# Unique continuation as the premise of the Hohenberg–Kohn theorem

The Hohenberg–Kohn theorem states that a ground-state density determines the external potential up to a constant. Its proof consists of a variational step, which yields an equation with the wave function as a factor, and a division by that factor. The division rests on the **unique continuation property**: a solution of the Schrödinger equation that vanishes on a set of positive measure vanishes identically. We prove this property for Coulomb potentials on a connected region, and then find what the density determines when infinite walls divide the region.

## Premises and conventions

Let $N$ electrons of mass $m$ move in an open set $\Omega\subseteq\mathbb R^d$, with $d=2$ or $3$, that has finitely many connected pieces. The choice $\Omega=\mathbb R^d$ is allowed. The complement of $\Omega$ is an infinite wall: wave functions obey the Dirichlet condition on the boundary and are set to zero outside. A configuration is a point $X=(\mathbf r_1,\dots,\mathbf r_N)$ of $\Omega^N$. A *null set* has Lebesgue measure zero, and "almost everywhere" (a.e.) means outside a null set.

The Hamiltonian is $H=T+W+V$, with

$$
T=-\frac{\hbar^2}{2m}\sum_{i}\nabla_i^2,\qquad
W=\sum_{i<j}\frac{g}{|\mathbf r_i-\mathbf r_j|},\qquad
V=\sum_i v(\mathbf r_i). \tag{1}
$$

Here $g=e^2/4\pi\varepsilon_0$ for electrons in vacuum, and $g=0$ for noninteracting electrons such as those of a Kohn–Sham system. We make three premises.

1. **Potentials.** An *admissible* potential is real, independent of spin, and of the form
$$
v(\mathbf r)=-\sum_A\frac{z_A}{|\mathbf r-\mathbf R_A|}+v_{\rm b}(\mathbf r), \tag{2}
$$
with finitely many centres $\mathbf R_A$ of strengths $z_A$ and a bounded measurable part $v_{\rm b}$. It is of *analytic type* if $v_{\rm b}$ is also real analytic in $\Omega$, that is, equal to its Taylor series near each point. A pure Coulomb potential is of analytic type.

2. **States.** A state is normalized and antisymmetric, obeys the wall condition and has finite kinetic energy. For $d\ge2$ the Coulomb terms are form-bounded by $T$ with arbitrarily small relative bound. All Hamiltonians with admissible potentials are therefore bounded below and have finite expectation values on one and the same set of states.

3. **Ground states.** Each Hamiltonian considered has at least one ground state. Degeneracy is allowed.

A state has spin components $\Psi_\sigma(X)$, where $\sigma=(\sigma_1,\dots,\sigma_N)$. Its configuration probability and its density are

$$
\rho(X)=\sum_\sigma|\Psi_\sigma(X)|^2,\qquad
n(\mathbf r)=N\int\rho(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)\,d\mathbf r_2\cdots d\mathbf r_N. \tag{3}
$$

Because $\rho$ is symmetric in the positions, $\langle\Psi|V|\Psi\rangle=\int v\,n\,d\mathbf r$.

## Step 1: equal densities imply a shared ground state

Let $H$ and $H'$ have the same $\Omega$, $T$ and $W$, and admissible potentials $v$ and $v'=v+u$. Let $\Psi$ and $\Psi'$ be ground states, with energies $E$ and $E'$ and densities $n$ and $n'$. Use each as a trial state for the other Hamiltonian. The Rayleigh–Ritz principle gives

$$
\begin{aligned}
D&=\langle\Psi|H'|\Psi\rangle-E'=E-E'+\int u\,n\,d\mathbf r\ \ge0,\\
D'&=\langle\Psi'|H|\Psi'\rangle-E=E'-E-\int u\,n'\,d\mathbf r\ \ge0.
\end{aligned}
$$

The energies cancel in the sum:

$$
D+D'=\int u\,(n-n')\,d\mathbf r\ \ge 0. \tag{4}
$$

If $n=n'$, two nonnegative numbers add to zero, so $D=D'=0$. A state that attains the lowest energy is a ground state. Hence $\Psi$ is a ground state of $H'$ as well as of $H$, and so is $\Psi'$. The two states have the same energy under $H$ and the same $\int v\,n\,d\mathbf r$, so they have the same $\langle T+W\rangle$. This expectation value is thus a functional $F[n]$ of the ground-state density, whether or not $\Omega$ is connected.

A minimizer satisfies its Schrödinger equation in the weak sense, that is, after integration against smooth test functions of compact support. Subtract $(H-E)\Psi=0$ from $(H'-E')\Psi=0$. The terms $T$ and $W$ cancel, and what remains is a locally integrable function whose integral against every test function is zero. That function vanishes a.e.:

$$
\Big[\sum_i u(\mathbf r_i)-(E'-E)\Big]\Psi_\sigma(X)=0\quad\text{a.e., for each }\sigma. \tag{5}
$$

Equation (5) forces the bracket to vanish where $\rho>0$ and places no condition on it where $\rho=0$. Steps 2 to 4 determine the size of the set on which $\rho=0$. In them we take $v$ to be of analytic type and $\Omega$ to be connected.

## Step 2: analyticity away from the coalescences

Define the coalescence set $S$ as the set of configurations with $\mathbf r_i=\mathbf r_j$ for some $i\ne j$, or with $\mathbf r_i=\mathbf R_A$ for some $i$ and $A$. Each such condition fixes $d$ of the $Nd$ coordinates. Thus $S$ is a finite union of affine subspaces of dimension $Nd-d$, and it is a closed null set. Its complement $G=\Omega^N\setminus S$ is open.

Since $H$ does not act on spin, each component satisfies

$$
\nabla_X^2\Psi_\sigma=q\,\Psi_\sigma,\qquad q(X)=\frac{2m}{\hbar^2}\,\big[V(X)+W(X)-E\big], \tag{6}
$$

where $\nabla_X^2$ is the Laplacian in $Nd$ dimensions. The coefficient $q$ is real, so the real and imaginary parts of $\Psi_\sigma$ satisfy (6) separately.

Each Coulomb term in $q$ is a multiple of the inverse square root of a polynomial that is positive on $G$, and is therefore real analytic there. So is $v_{\rm b}$, by premise. We now use the analytic regularity theorem for elliptic equations: a weak solution of a linear elliptic equation with real analytic coefficients on an open set is real analytic on that set, after a change on a null set. It follows that the real and imaginary parts of every $\Psi_\sigma$ are real analytic on $G$.

## Step 3: the coalescence-free set is connected

Take a ball $B\subset\Omega^N$ and two points $X$ and $Y$ of $B$ outside $S$. Let $L$ be one of the subspaces that make up $S$. If the straight segment from $X$ to a point $P$ meets $L$, then $P$ lies on a line through $X$ and a point of $L$. It therefore lies in the smallest affine subspace that contains both $X$ and $L$, whose dimension is

$$
Nd-d+1\le Nd-1, \tag{7}
$$

because $d\ge2$. That subspace is a null set. The same holds with $Y$ in place of $X$, and there are finitely many $L$. We can therefore choose $P\in B$ outside all these null sets. The broken line from $X$ through $P$ to $Y$ stays in $B$, since a ball is convex, and it avoids $S$.

Now let $X$ and $Y$ be any two points of $G$. The product $\Omega^N$ is open and connected, so a path within it joins them. The path is compact and is covered by a finite chain of balls in $\Omega^N$, each overlapping the next. Every overlap is open and so contains a point outside $S$. Joining these points in turn by broken lines gives a path from $X$ to $Y$ within $G$. Hence $G$ is connected.

## Step 4: the zeros form a null set

**Lemma.** A real analytic function $f$ on a connected open set $G$ is either identically zero or has a null set of zeros.

To prove this, consider the points at which $f$ and all its derivatives vanish. They form a closed subset of $G$, because the derivatives are continuous. They also form an open subset, because $f$ equals its Taylor series near each of them. Since $G$ is connected, this subset is either all of $G$ or empty.

Suppose that $f$ is not identically zero, so that the subset is empty. At any zero of $f$ there is then a nonvanishing derivative of lowest order, and that order is at least one. The zero therefore belongs to one of the sets

$$
M_\gamma=\{X\in G:\ \partial^\gamma f(X)=0,\ \ \nabla_X\partial^\gamma f(X)\ne0\},
$$

where $\gamma$ is a multi-index. By the implicit function theorem, $M_\gamma$ is locally the graph of a smooth function of $Nd-1$ coordinates, so it is a null set. There are countably many multi-indices, and a countable union of null sets is null. This proves the lemma.

Because $\Psi$ is normalized, the real or the imaginary part of at least one component is not identically zero on $G$. Steps 2 and 3 allow us to apply the lemma to that part. The zeros of $\rho$ lie among its zeros or in the null set $S$, so

$$
\rho(X)>0\quad\text{a.e. in }\Omega^N. \tag{8}
$$

This is the unique continuation property. Nodes, including those required by antisymmetry, are compatible with it as long as they form a null set.

The density inherits the property. If $n$ vanished on a set $C\subset\Omega$ of positive measure, then by (3) the integral of $\rho$ over $C\times\Omega^{N-1}$ would be zero, contrary to (8). Hence $n>0$ a.e. in $\Omega$.

## Step 5: division by the wave function

By (8), at almost every configuration some component $\Psi_\sigma$ is nonzero and can be divided out of (5):

$$
\sum_i u(\mathbf r_i)=E'-E\quad\text{a.e. in }\Omega^N. \tag{9}
$$

The function $u$ is locally integrable, since $1/r$ is so for $d\ge2$. Average (9) over $\mathbf r_2,\dots,\mathbf r_N$, with each $\mathbf r_j$ ranging over a ball in $\Omega$, and call the corresponding mean of $u$ $\bar u_j$. Fubini's theorem gives

$$
u(\mathbf r_1)=E'-E-\sum_{j=2}^N\bar u_j\quad\text{for almost every }\mathbf r_1\in\Omega. \tag{10}
$$

The right side does not depend on $\mathbf r_1$, so $u$ is constant a.e. Inserting a constant into (9) fixes its value.

**Theorem 1.** Let $\Omega$ be connected, $v$ of analytic type and $v'$ admissible. If a ground state of $H$ and a ground state of $H'$ have the same density, then

$$
v'-v=\frac{E'-E}{N}\quad\text{a.e. in }\Omega. \tag{11}
$$

Analyticity was used for $v$ alone, so the competing potential $v'$ may have steps. Moreover, (5) followed from $D=0$. If $u$ is not constant a.e., then $D>0$, and (4) becomes the strict inequality $\int u\,(n-n')\,d\mathbf r>0$.

## Infinite walls and disconnected regions

Inside a wall $n=0$, and the values of $v$ there do not enter $H$. Any change of $v$ within the wall leaves the density unchanged. If the accessible region is connected, Theorem 1 holds on it with a single constant.

Now let $\Omega$ consist of pieces $\Omega_1,\dots,\Omega_K$. The configuration space splits into disjoint *cells* $\Omega_{\alpha_1}\times\cdots\times\Omega_{\alpha_N}$, each open and connected. A *sector* $\nu=(N_1,\dots,N_K)$ is the union of the cells that have $N_\alpha$ electrons in piece $\alpha$. Permutations of the electrons map each sector onto itself.

The Dirichlet condition decouples the kinetic energy of different cells. The operators $V$ and $W$ are multiplications, so they do not connect cells either, although $W$ acts between electrons on opposite sides of a wall. Hence $H$ is a direct sum over sectors, and each $N_\alpha$ is conserved.

Steps 2 to 4 apply to each cell separately: on a given cell, either $\rho=0$ a.e. or $\rho>0$ a.e. A state may take the first alternative on some cells and the second on others, so unique continuation does not pass from one cell to another.

Call a piece *occupied* if the integral of $n$ over it is positive. For an occupied piece $\Omega_\alpha$, equation (3) shows that some cell with $\mathbf r_1\in\Omega_\alpha$ carries probability. On that cell $\rho>0$ a.e., so $n>0$ a.e. in $\Omega_\alpha$, and (9) holds on the cell. Repeat the average (10), choosing each ball in the piece to which its electron belongs. The result is that $u$ equals a constant $c_\alpha$ a.e. in $\Omega_\alpha$. Inserting these constants into (9), cell by cell, gives the following statement.

**Theorem 2.** Let $v$ be of analytic type and $v'$ admissible, and let ground states $\Psi$ and $\Psi'$ have the same density $n$. On each piece either $n=0$ a.e. or $n>0$ a.e. On the occupied pieces,

$$
v'-v=c_\alpha\ \text{ a.e. in }\Omega_\alpha,\qquad \sum_\alpha N_\alpha c_\alpha=E'-E, \tag{12}
$$

where the second relation holds for every sector in which $\Psi$ has nonzero weight.

On an empty piece the potential is not determined up to a constant. Adding any bounded $u\ge0$ there leaves the energy of $\Psi$ unchanged and lowers the energy of no state, so $\Psi$ remains a ground state.

### The range of the constants

The constants $c_\alpha$ are restricted by the requirement that $\Psi$ remain a ground state. Suppose that all pieces are occupied and that $\Psi$ lies in a single sector $\nu^0$. Let $E_\nu$ be the infimum of the energy of $H$ in sector $\nu$. Adding $c_\alpha$ on each piece shifts every energy in that sector by $\sum_\alpha N_\alpha c_\alpha$. Hence $\Psi$ is a ground state of $H'$ if and only if

$$
E_\nu-E_{\nu^0}+\sum_\alpha\big(N_\alpha-N_\alpha^0\big)\,c_\alpha\ge0\quad\text{for all }\nu. \tag{13}
$$

This condition is sufficient for $H'$ to have a ground state of density $n$, and by Step 1 it is necessary. The piecewise constant shifts that satisfy (13) therefore give all the admissible potentials on $\Omega$ with this ground-state density.

For two pieces put $\Delta=c_2-c_1$, and label the sectors by the net number $t$ of electrons moved from piece 1 to piece 2. Condition (13) reads $E_t-E_0+t\Delta\ge0$. Dividing by $t$, separately for each sign, gives the window

$$
\Delta_-\le\Delta\le\Delta_+,\qquad
\Delta_-=\max_{t>0}\frac{E_0-E_t}{t},\qquad
\Delta_+=\min_{t<0}\frac{E_t-E_0}{|t|}. \tag{14}
$$

If the sector $t=0$ lies strictly below the finitely many others, then $\Delta_-<0<\Delta_+$. Potentials that differ by more than a common constant then share a ground-state density.

If instead the density places a noninteger number of electrons in one of the two pieces, $\Psi$ has weight in two sectors $t\ne t'$. Subtracting the second relation of (12) for these sectors gives $(t-t')\Delta=0$. In that case $c_1=c_2$, and a single constant remains.

## Illustration: a divided quantum ring

Take $d=2$ and a hard-wall annulus $a_1<r<b_2$, divided by a concentric infinite wall that fills $b_1\le r\le a_2$. The pieces are the rings $a_\alpha<r<b_\alpha$, with $\alpha=1$ the inner and $\alpha=2$ the outer one, and both have width $w$. The model holds four noninteracting electrons ($g=0$), and the reference potential is $v=0$, which is of analytic type.

**Levels.** In one ring, with the index $\alpha$ suppressed, an orbital $Z(r)e^{i\ell\varphi}$ of energy $\epsilon=\hbar^2k^2/2m$ obeys Bessel's equation

$$
Z''+\frac{Z'}{r}+\Big(k^2-\frac{\ell^2}{r^2}\Big)Z=0,
$$

where primes now denote radial derivatives. The solution that vanishes at $r=a$, and the condition that it vanish at $r=b$, are

$$
Z(r)=J_\ell(ka)\,Y_\ell(kr)-Y_\ell(ka)\,J_\ell(kr),\qquad Z(b)=0. \tag{15}
$$

To order the levels, substitute $Z=\chi/\sqrt r$. This gives

$$
-\chi''+\frac{\ell^2-\tfrac14}{r^2}\,\chi=k^2\chi
$$

on an interval of length $w$. By the min–max principle, the $j$th value of $k^2$ lies between $(j\pi/w)^2$ plus the minimum and $(j\pi/w)^2$ plus the maximum of $(\ell^2-\tfrac14)/r^2$, and it increases with $|\ell|$. The added term is negative for $\ell=0$ and positive for $|\ell|\ge1$. Writing $\epsilon_{\alpha\ell}$ for the lowest level of angular number $\ell$ in ring $\alpha$, we have in both rings

$$
\epsilon_{\alpha0}<\epsilon_w<\epsilon_{\alpha1},\qquad \epsilon_w=\frac{\hbar^2\pi^2}{2mw^2}. \tag{16}
$$

The lowest $|\ell|=1$ level has $k^2<\pi^2/w^2+3/(4a^2)$, and the second $\ell=0$ level has $k^2>4\pi^2/w^2-1/(4a^2)$. We require $a_1>w/(\sqrt3\,\pi)$, which makes the pair $\ell=\pm1$ the first excited level of each ring. By (16), the ground state is then nondegenerate, with two electrons of opposite spin in the lowest orbital of each ring.

**Density.** For $\ell=0$, Bessel's equation gives $[r^2(Z'^2+k^2Z^2)]'=2k^2rZ^2$. The Wronskian $J_0Y_0'-Y_0J_0'=2/(\pi x)$, taken at argument $x$, gives $Z'(a)=2/(\pi a)$. Together with $Z(b)=0$ it gives $Z'(b)=2J_0(ka)/[\pi bJ_0(kb)]$. Integrating the identity from $a$ to $b$ yields the normalization, and with it the density of the two electrons in that ring:

$$
I=\int_a^b rZ^2\,dr=\frac{2}{\pi^2k^2}\left[\frac{J_0(ka)^2}{J_0(kb)^2}-1\right],\qquad n(r)=\frac{Z(r)^2}{\pi I}. \tag{17}
$$

**Window.** Raise the potential of the outer ring by $\Delta$. The $\ell=\pm1$ level of each ring holds four electrons, so it can receive both electrons of the other ring. For $t=1,2$ the sector energies at $\Delta=0$ are therefore

$$
E_t=E_0+t\,(\epsilon_{21}-\epsilon_{10}),\qquad E_{-t}=E_0+t\,(\epsilon_{11}-\epsilon_{20}),
$$

with $E_0=2\epsilon_{10}+2\epsilon_{20}$. Equation (14) becomes

$$
\Delta_-=\epsilon_{10}-\epsilon_{21},\qquad \Delta_+=\epsilon_{11}-\epsilon_{20}. \tag{18}
$$

The width of the window is the sum of the excitation gaps $\epsilon_{\alpha1}-\epsilon_{\alpha0}$ of the two rings. Minimizing $E_t+(2+t)\Delta$ over $t$ gives the ground-state energy

$$
E(\Delta)=E_0+2\Delta+2\min\{0,\ \Delta-\Delta_-,\ \Delta_+-\Delta\}. \tag{19}
$$

**Numbers.** We take an assumed effective mass of 0.07 electron masses and the radii in the table, so the results below are those of this model. The ring width is 20 nm. The inner radius exceeds the required bound of 3.68 nm, and $\epsilon_w$ is 13.430 meV. The lowest roots of (15) give these levels:

| Ring | $a$ (nm) | $b$ (nm) | $kw$, $\ell=0$ | $kw$, $\ell=1$ | $\epsilon_{\alpha0}$ (meV) | $\epsilon_{\alpha1}$ (meV) |
|---|---|---|---|---|---|---|
| inner | 10 | 30 | 3.0969 | 3.2712 | 13.050 | 14.561 |
| outer | 40 | 60 | 3.1351 | 3.1609 | 13.374 | 13.596 |

By (18) the window runs from -0.545 meV to 1.187 meV. For every $\Delta$ strictly inside it, the ground-state density is the same function (17). Its value at the middle radius is 1.59 × 10¹¹ cm$^{-2}$ in the inner ring and 6.37 × 10¹⁰ cm$^{-2}$ in the outer ring. Equation (19) and its minimizing sector give:

| $\Delta$ (meV) | Position | $(N_1,N_2)$ | $E(\Delta)$ (meV) |
|---|---|---|---|
| -1.00 | below the window | (0, 4) | 49.94 |
| -0.25 | inside | (2, 2) | 52.35 |
| 0 | inside | (2, 2) | 52.85 |
| 1.00 | inside | (2, 2) | 54.85 |
| 1.50 | above the window | (4, 0) | 55.22 |

The three middle rows have the same wave function and the same density, although their potentials do not differ by a common constant.

The figure compares the ground-state energy (19) with the lowest energies of the sectors $(N_1,N_2)=(0,4)$, $(2,2)$ and $(4,0)$ as $\Delta$ varies, with the mass and radii held fixed. Each sector gives a straight line of slope $N_2$, and $E(\Delta)$ follows the lowest of them. Between the kinks at $\Delta_-=-0.545$ meV and $\Delta_+=1.187$ meV the sector $(2,2)$ lies lowest, so the offset changes the energy but leaves the density unchanged.

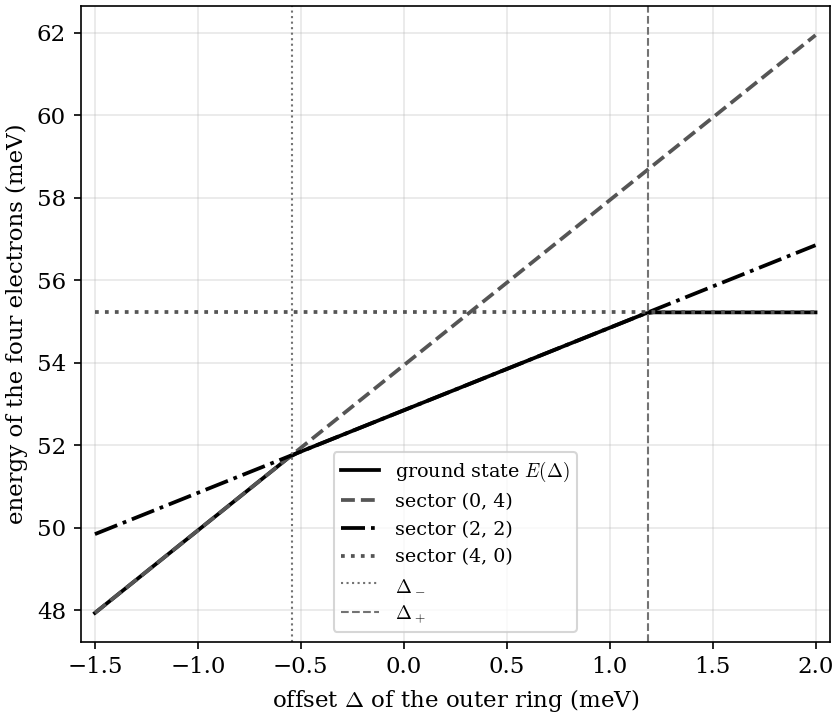

Finally, replace the dividing wall by a barrier $v=V_0\exp[-(r-r_0)^2/s^2]$ of any finite height $V_0$, centre $r_0$ and width $s>0$. This potential is bounded and real analytic on the connected annulus $a_1<r<b_2$, so Theorem 1 applies, and a step of any height $\Delta\ne0$ on $r>a_2$ changes the ground-state density. With the finite barrier the density fixes the offset between the rings. With the infinite wall it leaves that offset undetermined over an interval of 1.73 meV.